# Channel potential after a slow word-line fall

**Model.** A segment of a vertical polysilicon string lies between two programmed end cells of threshold $V_t>0$. Its inner cells have negative thresholds. All word lines carry the same voltage $v$, which falls at constant rate $r$ to zero after a verify pulse. Potentials are relative to the bit line and source line, both at 0 V, and the string outside the segment stays at 0 V. Thresholds are fixed and refer to the lower-potential side of a cell's channel.

The segment has capacitance $C_g$ to the word lines, $C_p$ to surroundings at fixed potential, and a linear leakage conductance $g$ to 0 V. Define

$$G=\frac{C_g}{C_g+C_p},\qquad \tau=\frac{C_g+C_p}{g},\qquad \theta=\frac{C_g}{g}=G\tau .$$

**Isolation.** The end cells turn off at $v=V_t$, with the segment potential $\phi=0$. Set $t=0$ there; the word lines reach zero at $t_i=V_t/r$. Charge balance gives

$$C_g\left(\frac{d\phi}{dt}+r\right)+C_p\frac{d\phi}{dt}=-g\phi
\quad\Rightarrow\quad \frac{d\phi}{dt}=-Gr-\frac{\phi}{\tau}.$$

With $M=-\phi(t_i)$, the solution is

$$M=Gr\int_0^{t_i}e^{-u/\tau}\,du=r\theta\left(1-e^{-x}\right),\qquad x=\frac{V_t}{r\tau}.$$

Here $u$ is the time left until the word lines reach zero: early coupling has longer to leak away.

- Without leakage, $\tau\to\infty$ and $\phi(t_i)\to-GV_t$.
- The end cells stay off: $-\phi\le Grt$, so $v-\phi\le V_t-(1-G)rt<V_t$ for $t>0$ and $C_p>0$.
- The inner cells stay on: $v-\phi\ge0$ exceeds their thresholds.

## Question

At 358 K, take $V_t=$ 3 V and $r=$ 0.3 V/µs. The model assumes $C_p/C_g=$ 0.25 and $\theta=$ 4 µs. How does $\phi(t_i)$ respond to each change below, made alone?

- **A.** The fall rate $r$ is doubled.
- **B.** $V_t$ is raised to 4 V at the same $r$.
- **C.** $C_p/C_g$ is raised to 0.5 at fixed $C_g$ and $g$.
- **D.** The temperature is lowered to 328 K. Leakage follows $g\propto e^{-E_a/k_BT}$ with an assumed $E_a=$ 0.5 eV; the other parameters stay fixed.

**Starting point.** $G=$ 0.800, $\tau=$ 5 µs and $x=$ 2. The leakage-free value is −2.40 V; with leakage, $\phi(t_i)=$ −1.04 V. Less than half of the leakage-free magnitude remains.

## Reasoning first

**A: more negative, by a factor between 1 and 2.** Coupling per unit time doubles, while the time window halves. The half that remains is the latest one, which carries more than half of the integral but not all of it.

**B: more negative, by a factor between 1 and the threshold ratio.** Isolation begins earlier. The added slice of coupling has the longest time to leak, so it contributes less per volt than the rest.

**C: less negative, by a factor between $G'/G$ and 1.** A prime marks the changed value. The smaller $G$ weakens coupling, but the larger $\tau$ preserves more of it. The prefactor $r\theta$ does not contain $C_p$; $x$ falls, so $M$ falls.

**D: more negative, but bounded by $-GV_t$.** Cooling lowers $g$ and lengthens $\tau$. Coupling is unchanged and more of it survives. The factor stays below $GV_t/M=$ 2.31.

## Calculation

For A, factoring $1-e^{-x}=(1-e^{-x/2})(1+e^{-x/2})$ gives

$$\frac{M'}{M}=\frac{2}{1+e^{-x/2}} .$$

For B and C, insert the new $x$ in $M=r\theta(1-e^{-x})$. For D, first use

$$\theta'=\theta\exp\left[\frac{E_a}{k_B}\left(\frac1{T'}-\frac1T\right)\right],\qquad \tau'=\frac{\theta'}{G}.$$

| Change | New $x$ | New $\phi(t_i)$ (V) | $M'/M$ | Ratio without leakage |
|---|---:|---:|---:|---:|
| A: faster fall | 1 | −1.52 | 1.46 | 1 |
| B: higher $V_t$ | 2.67 | −1.12 | 1.08 | 1.33 |
| C: larger $C_p$ | 1.67 | −0.973 | 0.938 | 0.833 |
| D: cooler | 0.454 | −1.93 | 1.86 | 1 |

All four signs and bounds agree with the reasoning. Cooling has the largest effect in this set.

The segment at 328 K is more negative than at 358 K at every fall rate shown, and both curves approach the leakage-free value $-GV_t$ as the fall becomes faster. The plot shows $\phi(t_i)$ against $r$ for $V_t=$ 3 V and $C_p/C_g=$ 0.25, with $\theta=$ 4 µs at the higher temperature.

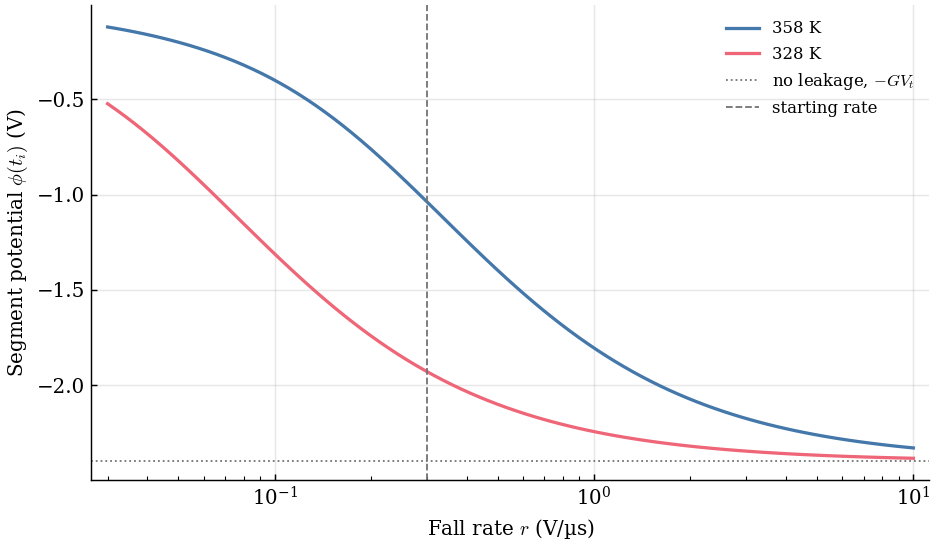

## Small changes

Let $s=x/(e^x-1)$, so $0<s<1$ for $x>0$. Differentiating $\ln M$, with the other listed parameters fixed, gives

$$\frac{\partial\ln M}{\partial\ln r}=1-s,\quad
\frac{\partial\ln M}{\partial\ln V_t}=s,\quad
\frac{\partial\ln M}{\partial\ln g}=s-1,$$

$$\frac{\partial\ln M}{\partial\ln(C_g+C_p)}=-s\quad\text{at fixed }C_g .$$

At the starting point $s=$ 0.313. A small fractional change in fall rate or leakage therefore alters $M$ more than the same fractional change in threshold or total capacitance. As $x\to0$, $s\to1$: the fractional response to rate and leakage vanishes, and $M\to GV_t$.